\section*{Hyperbolic voltage profile along a resistive word line}

\subsection*{1. Premises and notation}

One word line of a crosspoint array feeds $N\ge 1$ cells. Its nodes are numbered $n=0,1,\dots,N$, and $V_n$ is the potential of node $n$ relative to ground.

\begin{itemize}
\item[(P1)] The state is stationary: capacitances carry no current.
\item[(P2)] An ideal source holds node $0$ at $V_0>0$.
\item[(P3)] Segment $n$ joins node $n-1$ to node $n$, for $n=1,\dots,N$. Each segment has the resistance $r>0$. The first cell thus sits one segment away from the source.
\item[(P4)] Cell $n$ joins node $n$ to bit line $n$. All cells are ohmic, with the same fixed resistance $R>0$.
\item[(P5)] The bit lines have no resistance and are grounded.
\item[(P6)] The word line ends open at node $N$.
\end{itemize}

By (P5) the lower terminal of each cell is at zero potential, whatever the other word lines carry. The word line can therefore be solved by itself, as a resistor ladder. Define
\begin{equation}\label{eq:defs}
L=\sqrt{\frac{R}{r}},\qquad x=\frac{N}{L},\qquad M=N+\frac12 .
\end{equation}
All three are pure numbers; lengths are counted in cell pitches.

\subsection*{2. Node equations}

Let $I_n$ be the current in segment $n$, positive away from the source. Ohm's law and Kirchhoff's current law at node $n$ give
\begin{equation}\label{eq:kirchhoff}
I_n=\frac{V_{n-1}-V_n}{r},\qquad I_n-I_{n+1}=\frac{V_n}{R},\qquad n=1,\dots,N .
\end{equation}
By (P6), $I_{N+1}=0$. Introduce an auxiliary potential $V_{N+1}$ by extending the first relation to $n=N+1$. The open end then reads
\begin{equation}\label{eq:end}
V_{N+1}=V_N .
\end{equation}
Insert the first relation of \eqref{eq:kirchhoff} into the second and multiply by $r$:
\begin{equation}\label{eq:rec}
V_{n+1}-2V_n+V_{n-1}=\frac{r}{R}\,V_n=\frac{V_n}{L^2},\qquad n=1,\dots,N .
\end{equation}
The two resistances enter the profile through the single parameter $L$.

\subsection*{3. Solution of the ladder}

Equation \eqref{eq:rec} is a linear recurrence of second order with constant coefficients. Two consecutive values fix all the others, so its solutions form a space of dimension two. Try $V_n\propto e^{\pm n\theta}$ and divide by $V_n$:
\begin{equation}\label{eq:theta}
2\cosh\theta-2=4\sinh^2\frac{\theta}{2}=\frac{1}{L^2},
\qquad
\theta=2\,\mathrm{arsinh}\,\frac{1}{2L}>0 .
\end{equation}
Since $\theta\neq0$, the two exponentials are independent and span the space. Combine them into functions centred on $n=M$, midway between $N$ and $N+1$:
\begin{equation}
V_n=A\cosh[(M-n)\theta]+B\sinh[(M-n)\theta].
\end{equation}
At $n=N$ and $n=N+1$ the arguments are $+\theta/2$ and $-\theta/2$. The even term cancels in the difference, leaving $V_N-V_{N+1}=2B\sinh(\theta/2)$. Condition \eqref{eq:end} forces $B=0$. The source fixes $A=V_0/\cosh(M\theta)$. The unique solution is
\begin{equation}\label{eq:ladder}
V_n=V_0\,\frac{\cosh[(M-n)\theta]}{\cosh(M\theta)} .
\end{equation}
For $0\le n\le N$ the argument in the numerator is positive and falls with $n$. Hence
\begin{equation}\label{eq:mono}
V_0>V_1>\dots>V_N>0 .
\end{equation}

\subsection*{4. Continuum profile}

Let $N\to\infty$ at fixed $x$, so that $L=N/x$ grows as well. Put $\xi=n/N$ and seek $V_n=V_0\,v(\xi)$ with $v$ smooth. Multiply \eqref{eq:rec} by $N^2/V_0$:
\begin{equation}
N^2\left[v\!\left(\xi+\frac1N\right)-2v(\xi)+v\!\left(\xi-\frac1N\right)\right]=x^2\,v(\xi).
\end{equation}
By Taylor's theorem the left side tends to $v''(\xi)$. Likewise \eqref{eq:end}, written as $N[v(1+1/N)-v(1)]=0$, tends to $v'(1)=0$. The limiting problem is
\begin{equation}\label{eq:ode}
v''=x^2v,\qquad v(0)=1,\qquad v'(1)=0 .
\end{equation}
Its general solution is $v=a\cosh[x(1-\xi)]+b\sinh[x(1-\xi)]$. The open end gives $v'(1)=-bx=0$, so $b=0$. The driven end gives $a=1/\cosh x$. Restore $n=N\xi$, and write $V(n)$ for the continuum profile, as distinct from the ladder values $V_n$:
\begin{equation}\label{eq:cont}
\boxed{\,V(n)=V_0\,\frac{\cosh[(N-n)/L]}{\cosh(N/L)},\qquad L=\sqrt{R/r}\,}
\end{equation}
In exponentials,
\begin{equation}
\frac{V(n)}{V_0}=\frac{e^{-n/L}+e^{-(2N-n)/L}}{1+e^{-2N/L}} .
\end{equation}
At fixed $n$ and $L$ this tends to $e^{-n/L}$ as $N\to\infty$. So $L$ is the decay length of a long line.

\subsection*{5. Error of the continuum profile}

Equation \eqref{eq:cont} follows from \eqref{eq:ladder} by two replacements, $M\to N$ and $\theta\to1/L$. Bound each in turn.

Integrating $1-s^2/2\le(1+s^2)^{-1/2}\le1$ from $0$ to $u\ge0$ gives $u-u^3/6\le\mathrm{arsinh}\,u\le u$. With $u=1/(2L)$,
\begin{equation}\label{eq:thetabound}
0\le\frac1L-\theta\le\frac{1}{24L^3} .
\end{equation}
For fixed $n\ge0$, and for $m\ge n$ and $t>0$, define
\begin{equation}
G(m,t)=\ln\cosh[(m-n)t]-\ln\cosh(mt).
\end{equation}
Then $\ln(V_n/V_0)=G(M,\theta)$ and $\ln[V(n)/V_0]=G(N,1/L)$. The partial derivatives are
\begin{equation}
\begin{aligned}
\partial_mG&=t\,\{\tanh[(m-n)t]-\tanh(mt)\},\\
\partial_tG&=(m-n)\tanh[(m-n)t]-m\tanh(mt).
\end{aligned}
\end{equation}
On the positive axis $\tanh$ increases and lies between $0$ and $1$. Hence $-t\le\partial_mG\le0$ and $-m\le\partial_tG\le0$. By the mean value theorem:
\begin{itemize}
\item $G(M,\theta)-G(N,\theta)$ lies between $-\theta/2$ and $0$;
\item $G(N,\theta)-G(N,1/L)$ lies between $0$ and $N(1/L-\theta)$.
\end{itemize}
Add the two differences and use \eqref{eq:thetabound}:
\begin{equation}\label{eq:error}
-\frac{1}{2L}\le\ln\frac{V_n}{V(n)}\le\frac{N}{24L^3},\qquad n=0,\dots,N .
\end{equation}
The continuum profile therefore has a small relative error at every node if $L\gg1$ and $N\ll L^3$. At fixed $x$ the bounds are $-x/(2N)$ and $x^3/(24N^2)$. Both vanish as $N\to\infty$, which proves that the ladder converges uniformly to the profile of Section 4.

\subsection*{6. Far-end loss}

Define the loss as the fraction of the drive voltage missing at the last cell, $\delta=1-V_N/V_0$. The ladder \eqref{eq:ladder} and the continuum \eqref{eq:cont} give, respectively,
\begin{equation}\label{eq:loss}
\delta=1-\frac{\cosh(\theta/2)}{\cosh(M\theta)},
\qquad
\delta_{\mathrm c}=1-\frac{1}{\cosh x} .
\end{equation}

\paragraph{Short line.} Inverting $\cosh x=1+x^2/2+x^4/24+O(x^6)$ gives $1/\cosh x=1-x^2/2+5x^4/24+O(x^6)$. The leading term of the loss is
\begin{equation}\label{eq:quad}
\boxed{\,\delta_{\mathrm c}\simeq\delta_2=\frac{x^2}{2}=\frac{N^2r}{2R}\qquad(N\ll L)\,}
\end{equation}

\paragraph{Remainder.} Differentiation gives $d\delta_{\mathrm c}/dx=\tanh x/\cosh x\le x$. Since $\delta_{\mathrm c}=0$ at $x=0$, integration yields $\delta_{\mathrm c}\le x^2/2$. Next, $d\tanh x/dx=1-\tanh^2x\ge1-x^2$ implies $x-\tanh x\le x^3/3$. Combine these:
\begin{equation}
x-\frac{d\delta_{\mathrm c}}{dx}=(x-\tanh x)+\delta_{\mathrm c}\tanh x\le\frac{x^3}{3}+\frac{x^3}{2}=\frac{5x^3}{6} .
\end{equation}
Integrate once more. For every $x>0$,
\begin{equation}\label{eq:remainder}
\delta_2\left(1-\frac{5x^2}{12}\right)\le\delta_{\mathrm c}\le\delta_2 .
\end{equation}

\paragraph{The same law from the ladder.} Sum the current law in \eqref{eq:kirchhoff} from node $k$ to the open end: $I_k=\sum_{n=k}^{N}V_n/R$. The total drop is the sum of the segment drops. The current of cell $n$ passes through $n$ segments, so
\begin{equation}\label{eq:sum}
V_0-V_N=r\sum_{k=1}^{N}I_k=\frac{r}{R}\sum_{n=1}^{N}n\,V_n .
\end{equation}
By \eqref{eq:mono}, $V_0(1-\delta)\le V_n<V_0$ in each term. With $\sum_{n=1}^N n=N(N+1)/2$ this gives $q(1-\delta)\le\delta<q$, or
\begin{equation}\label{eq:bracket}
\frac{q}{1+q}\le\delta<q,
\qquad
q=\frac{N(N+1)\,r}{2R}=\left(1+\frac1N\right)\delta_2 .
\end{equation}
The upper bound is the loss that would result if each cell drew the full current $V_0/R$. For $1\ll N\ll L$ both $1/N$ and $q$ are small, and \eqref{eq:bracket} confines $\delta/\delta_2$ close to $1$. In that range \eqref{eq:quad} describes the ladder itself, and doubling the line length quadruples the loss to leading order.

\subsection*{7. Drive current and admissible length}

The source supplies $I_1=(V_0-V_1)/r$. Use \eqref{eq:ladder}, the identity
\begin{equation}
\cosh(M\theta)-\cosh[(M-1)\theta]=2\sinh(N\theta)\sinh\frac{\theta}{2},
\end{equation}
and $2\sinh(\theta/2)=1/L$ from \eqref{eq:theta}. Since $rL=\sqrt{rR}$,
\begin{equation}\label{eq:current}
I_1=\frac{V_0}{\sqrt{rR}}\,\frac{\sinh(N\theta)}{\cosh(M\theta)} .
\end{equation}
This is also the sum of the currents delivered to the bit lines. A line without resistance would deliver $NV_0/R$. The ratio of the two is
\begin{equation}\label{eq:eta}
\eta=\frac{I_1R}{NV_0}=\frac{\sinh(N\theta)}{x\cosh(M\theta)}
\;\longrightarrow\;
\eta_{\mathrm c}=\frac{\tanh x}{x},
\end{equation}
where the limit is that of Section 4, in which $N\theta$ and $M\theta$ both tend to $x$.

Now require $\delta\le\varepsilon$ for a tolerance $0<\varepsilon<1$. By \eqref{eq:loss} this means $\cosh(M\theta)\le\cosh(\theta/2)/(1-\varepsilon)$. The left side increases with $N$, and $\theta$ does not depend on $N$. The largest admissible number of cells is therefore
\begin{equation}\label{eq:nmax}
N_{\max}=\left\lfloor\frac1\theta\,\mathrm{arcosh}\,\frac{\cosh(\theta/2)}{1-\varepsilon}-\frac12\right\rfloor .
\end{equation}

\subsection*{8. Numerical illustration}

Model a Cu word line with HfO$_2$ cells by (P1)--(P6). The given data are $r=2\ \Omega$, $R=10000\ \Omega$, $N=64$ and $V_0=0.2$ V. The results are those of this model with equal ohmic cells.

From \eqref{eq:defs}, $L=70.7$ pitches and $x=0.905$. Equations \eqref{eq:ladder} and \eqref{eq:cont} give:

\begin{center}
\begin{tabular}{ccc}
\hline
node $n$ & ladder $V_n$ (mV) & continuum $V(n)$ (mV)\\
\hline
16 & 172.2 & 172.3 \\
32 & 153.2 & 153.5 \\
48 & 142.1 & 142.6 \\
64 & 138.3 & 139.0 \\
\hline
\end{tabular}
\end{center}

At the last node $\ln[V(N)/V_N]=0.00506$, within the bound $1/(2L)=0.00707$ of \eqref{eq:error}.

The far-end loss \eqref{eq:loss} is 30.8\,\% for the ladder and 30.5\,\% for the continuum. The ladder value lies between the bounds \eqref{eq:bracket}, which are 29.4\,\% and 41.6\,\%. The quadratic law \eqref{eq:quad} gives 41.0\,\%, which is 1.33 times the ladder value: with $x=0.905$ its premise $N\ll L$ is not met.

The far-end loss is plotted against the number of cells $N$ on logarithmic axes, at fixed $r=2\ \Omega$ and $R=10000\ \Omega$, for the ladder, the continuum and the quadratic law. The three curves run together for $1\ll N\ll L$; with only a few cells the ladder lies above the other two by about the factor $1+1/N$. Near $N=L=70.7$ and beyond, the ladder and the continuum bend over toward total loss, while $\delta_2$ keeps growing as $N^2$.

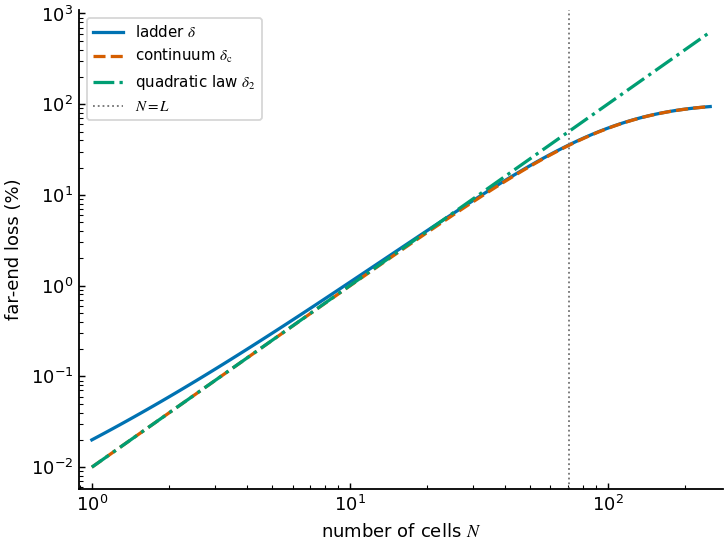

By \eqref{eq:current} the source supplies 1.01 mA, against 1.28 mA for a line without resistance. The ratio \eqref{eq:eta} is $\eta=0.790$, and its continuum value is $\eta_{\mathrm c}=0.794$.

For a tolerance of 5\,\% on the far-end loss, \eqref{eq:nmax} gives $N_{\max}=22$. A line of that length loses 4.85\,\%, and one more cell raises the loss to 5.28\,\%.